Dear colleague,

Water vapour over liquid boron oxide carries boron into the gas as metaboric acid, HBO₂. For an initial water pressure $w$ in a closed volume, the equilibrium pressure of HBO₂ is

$$p=\frac{K}{4}\left[\sqrt{1+\frac{16w}{K}}-1\right],\tag{1}$$

where $K$ is the equilibrium constant in pressure units. The derivation below starts from the free energy, and it also yields the two limits of the formula, its sensitivity to $w$ and $K$, and the amount of oxide that it requires.

## 1. The system and its premises

The oxide comes from boron trichloride and oxygen:

$$4\,\mathrm{BCl_3}+3\,\mathrm{O_2}\rightarrow 2\,\mathrm{B_2O_3}+6\,\mathrm{Cl_2}.$$

I treat a model sequence. First this reaction lays down the oxide. Then the BCl₃ is shut off, and the remaining BCl₃ and the chlorine are swept out. Finally the tube is filled with oxygen that carries a trace of hydrogen, and it is closed at the working temperature.

The sweep matters to the hydrogen balance. Left in the tube, the two chlorine-bearing gases could bind hydrogen as HCl through

$$2\,\mathrm{BCl_3}+3\,\mathrm{H_2O}\rightarrow \mathrm{B_2O_3}+6\,\mathrm{HCl},\qquad \mathrm{H_2}+\mathrm{Cl_2}\rightarrow 2\,\mathrm{HCl}.$$

With both gases absent, HCl drops out of the balance.

The premises for the closed tube are these:

1. The temperature $T$ and the volume $V$ are fixed and uniform.
2. The gases are ideal.
3. The oxide is a pure liquid of unit activity. Its molar volume is set to zero, so the gas keeps the whole volume $V$ and the chemical potential of the liquid does not depend on pressure.
4. All the hydrogen burns to water, and oxygen is in excess.
5. After that, the one reaction that changes the composition is
$$\mathrm{B_2O_3(l)}+\mathrm{H_2O(g)}\rightleftharpoons 2\,\mathrm{HBO_2(g)}.\tag{2}$$
6. No HBO₂ is present at the start, and the tube walls neither take up nor release any of the species.

Reaction (2) is balanced: each side holds two boron atoms, two hydrogen atoms and four oxygen atoms.

## 2. From trace hydrogen to initial water

Let the fill have total pressure $P$ at the working temperature, and let $y$ be the mole fraction of hydrogen in it. The initial hydrogen pressure is then $yP$. Combustion follows

$$\mathrm{H_2}+\tfrac12\,\mathrm{O_2}\rightarrow\mathrm{H_2O}.$$

Each mole of hydrogen gives one mole of water. At fixed $T$ and $V$, the partial pressure of an ideal gas is proportional to its amount, so

$$w=yP.\tag{3}$$

The oxygen suffices if its initial pressure $(1-y)P$ exceeds the amount burned, $yP/2$. This is the condition $y<2/3$.

The symbol $w$ denotes the water pressure after combustion and before any reaction with the oxide. In the tube the two processes may overlap in time. The final state is unaffected by this, because the equilibrium depends on the total amounts of the elements, on $T$ and on $V$, and not on the order in which the reactions ran.

## 3. The equilibrium condition from the free energy

At fixed temperature and volume, equilibrium is the minimum of the Helmholtz energy $A$. I use the subscripts $b$ for HBO₂, $w$ for water and $l$ for the liquid oxide. Let $n_0$ be the initial amount of water, $N$ the initial amount of oxide and $\xi$ the extent of reaction (2). Then

$$n_b=2\xi,\qquad n_w=n_0-\xi,\qquad n_l=N-\xi.$$

No amount can be negative, so $\xi$ runs from zero to the smaller of $n_0$ and $N$.

The chemical potential of an ideal gas $i$ is

$$\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{P^\circ},\qquad p_i=\frac{n_iRT}{V},$$

with $P^\circ$ the standard pressure. The Gibbs energy is the sum of $n_i\mu_i$ over all species, and $A$ equals the Gibbs energy minus pressure times volume. The liquid has no volume in this model, and the gas contributes $RT$ per mole to that product. Hence

$$A=n_l\mu_l^\circ+\sum_{\text{gases}}n_i(\mu_i-RT).$$

The excess oxygen adds a constant, since reaction (2) leaves its amount unchanged.

To differentiate a gas term, note that $n_i$ appears both as a prefactor and inside the logarithm. The derivative of the logarithm contributes $RT$, which cancels the $-RT$:

$$\frac{\partial}{\partial n_i}\left[n_i(\mu_i-RT)\right]=\mu_i.$$

With the stoichiometric changes given above,

$$\frac{dA}{d\xi}=2\mu_b-\mu_w-\mu_l^\circ .$$

Define the standard reaction energy $\Delta G^\circ=2\mu_b^\circ-\mu_w^\circ-\mu_l^\circ$, and write $p$ for the pressure of HBO₂ and $p_w$ for that of water. Inserting the potentials gives

$$\frac{dA}{d\xi}=\Delta G^\circ+RT\ln\frac{p^2}{p_wP^\circ}.$$

Now define

$$K=P^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right).\tag{4}$$

This constant has the dimension of pressure, because reaction (2) turns one mole of gas into two. The derivative becomes

$$\frac{dA}{d\xi}=RT\ln\frac{p^2}{Kp_w}.\tag{5}$$

The value of $K$ does not depend on the choice of $P^\circ$. If the standard pressure is multiplied by a factor $f$, each gas potential $\mu_i^\circ$ rises by $RT\ln f$. Two moles of gas are formed and one is consumed, so $\Delta G^\circ$ rises by $RT\ln f$. The exponential in (4) is divided by $f$, and this cancels the factor in front.

The second derivative settles whether a stationary point is a minimum:

$$\frac{d^2A}{d\xi^2}=RT\left(\frac{2}{\xi}+\frac{1}{n_0-\xi}\right)>0.\tag{6}$$

Here $2\ln p$ supplies $2/\xi$, because $p$ is proportional to $\xi$. The term $-\ln p_w$ supplies $1/(n_0-\xi)$.

So $A$ is strictly convex. Near $\xi=0$ the pressure $p$ goes to zero and the slope (5) goes to minus infinity. Near $\xi=n_0$ the water pressure goes to zero and the slope goes to plus infinity. If the oxide does not run out first, there is therefore one equilibrium, and it satisfies

$$\frac{p^2}{p_w}=K.\tag{7}$$

The form of (7) belongs to reaction (2) as written, with two HBO₂ on the right. Had the reaction been written for one HBO₂, its constant would be the square root of the present $K$.

## 4. The hydrogen balance

A water molecule holds two hydrogen atoms and an HBO₂ molecule holds one. Conservation of hydrogen gives

$$2n_w+n_b=2n_0.$$

Halving both sides and multiplying by $RT/V$ turns amounts into pressures:

$$p_w=w-\frac p2.\tag{8}$$

Since neither pressure can be negative, $p$ lies between zero and $2w$. The upper end corresponds to complete conversion of the water.

Equation (8) relies on the fixed volume. The reaction increases the amount of gas by $\xi$, so the total pressure rises by $p/2$ as HBO₂ forms. In a vessel held at constant total pressure the gas would expand instead, and the relation between amounts and partial pressures would change during the reaction.

## 5. Solving for the HBO₂ pressure

Inserting (8) into (7) gives

$$p^2=K\left(w-\frac p2\right),$$

or, with all terms on one side,

$$p^2+\frac K2\,p-Kw=0.\tag{9}$$

The quadratic formula yields

$$p=\frac12\left[-\frac K2\pm\sqrt{\frac{K^2}{4}+4Kw}\right].$$

The product of the two roots is $-Kw$, which is negative. One root is therefore negative and has no physical meaning as a pressure. The plus sign gives the positive root.

Taking $K^2/4$ out of the square root,

$$\sqrt{\frac{K^2}{4}+4Kw}=\frac K2\sqrt{1+\frac{16w}{K}},$$

and collecting the factor $K/4$ gives equation (1).

The positive root also respects the hydrogen balance. At $p=0$ the left side of (9) is $-Kw$, which is negative. At $p=2w$ it is $4w^2$, which is positive. The root thus lies strictly between zero and $2w$, and some water remains at equilibrium.

A second form follows on multiplying and dividing (1) by the sum of the square root and one. With the abbreviation

$$s=\sqrt{1+\frac{16w}{K}},$$

the numerator becomes $s^2-1=16w/K$, and

$$p=\frac{4w}{1+s}.\tag{10}$$

This form avoids subtracting two nearly equal numbers when $w/K$ is small.

The fraction of the water that has reacted is

$$\theta=\frac{\xi}{n_0}=\frac{p}{2w}=\frac{2}{1+s}.\tag{11}$$

Because $s$ grows with $w$, this fraction falls as more water is supplied. The inverse question has a simpler answer. The initial water that corresponds to a chosen HBO₂ pressure follows directly from (7) and (8):

$$w=\frac p2+\frac{p^2}{K}.\tag{12}$$

The first term is the water consumed, and the second is the water left over.

## 6. Scarce and abundant water

The scale that separates scarce from abundant water is $K$. Both limits can be obtained with bounds on the error.

**Scarce water, $w\ll K$.** From (8), the shortfall of $p$ from complete conversion is $2w-p=2p_w$. By (7) this equals $2p^2/K$, and since $p<2w$,

$$0<2w-p<\frac{8w^2}{K}.$$

Dividing by $2w$ gives

$$0<1-\frac{p}{2w}<\frac{4w}{K}.\tag{13}$$

As $w/K$ tends to zero, $p/(2w)$ tends to one. Nearly every water molecule then yields two HBO₂ molecules, and the supply of water sets the boron loss.

**Abundant water, $w\gg K$.** Since $p_w<w$, equation (7) gives $p<\sqrt{Kw}$. For a lower bound, put the factor $K/4$ of equation (1) inside the root:

$$p=\sqrt{Kw+\frac{K^2}{16}}-\frac K4>\sqrt{Kw}-\frac K4.$$

Dividing by $\sqrt{Kw}$ gives

$$0<1-\frac{p}{\sqrt{Kw}}<\frac14\sqrt{\frac Kw}.\tag{14}$$

As $w/K$ tends to infinity, $p/\sqrt{Kw}$ tends to one. The water pressure then stays close to its initial value in relative terms, and the square root comes from the two HBO₂ molecules on the right of reaction (2).

The bounds provide working criteria. For a chosen relative tolerance $\varepsilon$, the estimate $2w$ meets the tolerance if $w\le\varepsilon K/4$. The estimate $\sqrt{Kw}$ meets it if $w\ge K/(16\varepsilon^2)$. In both cases the tolerance is measured relative to the estimate. These conditions are sufficient, since they come from upper bounds on the error.

The two limiting curves cross where $2w=\sqrt{Kw}$, that is, at $w=K/4$. There $s=\sqrt5$, and equation (1) gives

$$p=\frac K4\left(\sqrt5-1\right),$$

whereas both limiting estimates give $K/2$. Since $p$ lies below both estimates at every positive $w$, the smaller of the two is the tighter upper bound.

The HBO₂ pressure from equation (1) follows the estimate $2w$ at scarce water and bends over towards $\sqrt{Kw}$ at abundant water, staying below both throughout. The plot shows $p/K$ against $w/K$ on logarithmic axes, so the curves hold for any fixed $K$; the vertical line marks the crossing of the two estimates at $w=K/4$.

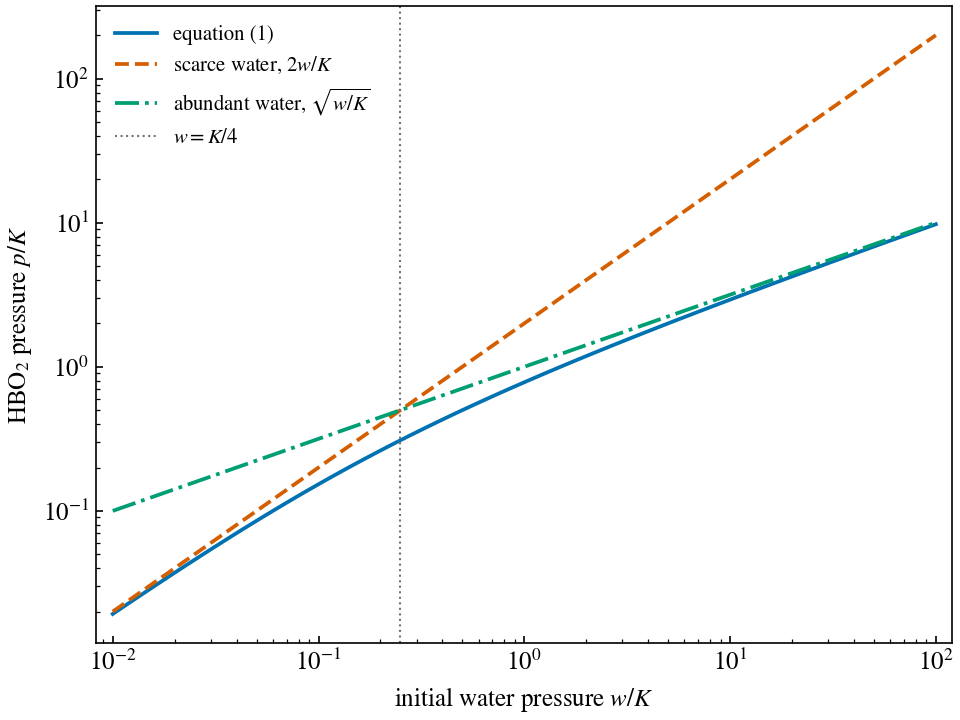

## 7. Sensitivity to water and to the constant

The change between the regimes is visible in the logarithmic slope

$$m=\frac{d\ln p}{d\ln w}\quad\text{at fixed }K.$$

Differentiating (9) with respect to $w$ gives

$$\left(2p+\frac K2\right)\frac{dp}{dw}=K.$$

From equation (1), $p=K(s-1)/4$, so the bracket equals $Ks/2$ and $dp/dw=\frac{2}{s}$. Multiplying by $w/p$, and using $w/p=(1+s)/4$ from (10), gives

$$m=\frac12\left(1+\frac1s\right).\tag{15}$$

At scarce water $s$ tends to one and $m$ tends to one: doubling the water doubles the HBO₂. At abundant water $s$ tends to infinity and $m$ tends to one half: doubling the water multiplies the HBO₂ by $\sqrt2$. Between these limits the slope decreases steadily, because $s$ increases with $w$.

The sensitivity to $K$ needs no further differentiation. Equation (1) has the property that multiplying both $w$ and $K$ by a common factor multiplies $p$ by that factor. The two logarithmic slopes therefore add up to one, and

$$\frac{d\ln p}{d\ln K}=1-m=\frac12\left(1-\frac1s\right)\quad\text{at fixed }w.\tag{16}$$

This slope lies between zero and one half. A small relative error in $K$ thus enters $p$ with at most half its size. At scarce water it drops out, because the hydrogen supply then fixes the result.

## 8. The oxide that must be present

Each mole of reaction consumes one mole of oxide and forms two moles of HBO₂. The oxide consumed at equilibrium is

$$\xi=\frac{pV}{2RT}.\tag{17}$$

Equation (1) applies if the initial amount $N$ exceeds this value, so that liquid remains and keeps its unit activity. A sufficient condition that does not require $K$ is $N\ge wV/(RT)$, because $p<2w$.

If $N$ is smaller than the value in (17), the slope (5) is still negative when the last oxide reacts. The minimum of $A$ then lies at the end of the allowed range, $\xi=N$, and

$$p=\frac{2NRT}{V}.$$

In that case the oxide inventory sets the pressure, and the liquid has vanished.

## 9. Numerical illustration

Take the closed tube at 950 °C, or 1223.15 K, after the oxide has been laid down from BCl₃ and oxygen and the chlorine-bearing gases have been swept out. The oxygen fill has a total pressure of 100 kPa at this temperature and contains 0.02 percent hydrogen by mole. The gas volume is 0.01 m³, and the liquid oxide amounts to 0.0001 mol. For the equilibrium constant I use an assumed value, $K=$ 25 Pa. The resulting pressures and losses therefore belong to this model.

**Initial water.** Equation (3) gives $w=$ 20 Pa. The ratio $w/K$ is 0.800, and the square root is $s=$ 3.71.

**HBO₂ pressure.** Equation (1) gives

$p=$ 17.0 Pa.

The limiting estimates are $2w=$ 40 Pa and $\sqrt{Kw}=$ 22.4 Pa. Both lie above the result, as Section 6 requires.

**Check by substitution.** The remaining water pressure is $w-p/2=$ 11.5 Pa. The quotient $p^2/p_w$ is then 25 Pa, which returns the assumed constant.

**Check by free energy.** With $\theta=\xi/n_0$, and apart from terms that do not depend on $\theta$, the Helmholtz energy divided by $n_0RT$ is

$$2\theta\left[\ln\frac{2\theta w}{P^\circ}-1\right]+(1-\theta)\left[\ln\frac{(1-\theta)w}{P^\circ}-1\right]-\theta\ln\frac{K}{P^\circ}.$$

Minimising this expression numerically with $P^\circ=$ 100 kPa gives $\theta=$ 0.424. Equation (11) gives 0.424.

**Sensitivity.** The logarithmic slope with respect to water is $m=$ 0.635, and the slope with respect to $K$ is 0.365. The tube operates between the two limits, so both the hydrogen content and the equilibrium constant affect the boron pressure.

**Oxide consumed.** Equation (17) gives 8.34 × 10⁻⁶ mol, which is less than the amount present. Liquid oxide remains, and the premise of unit activity is met. With atomic masses of 10.81 amu for boron and 15.999 amu for oxygen, the oxide carried into the gas has a mass of 0.581 mg.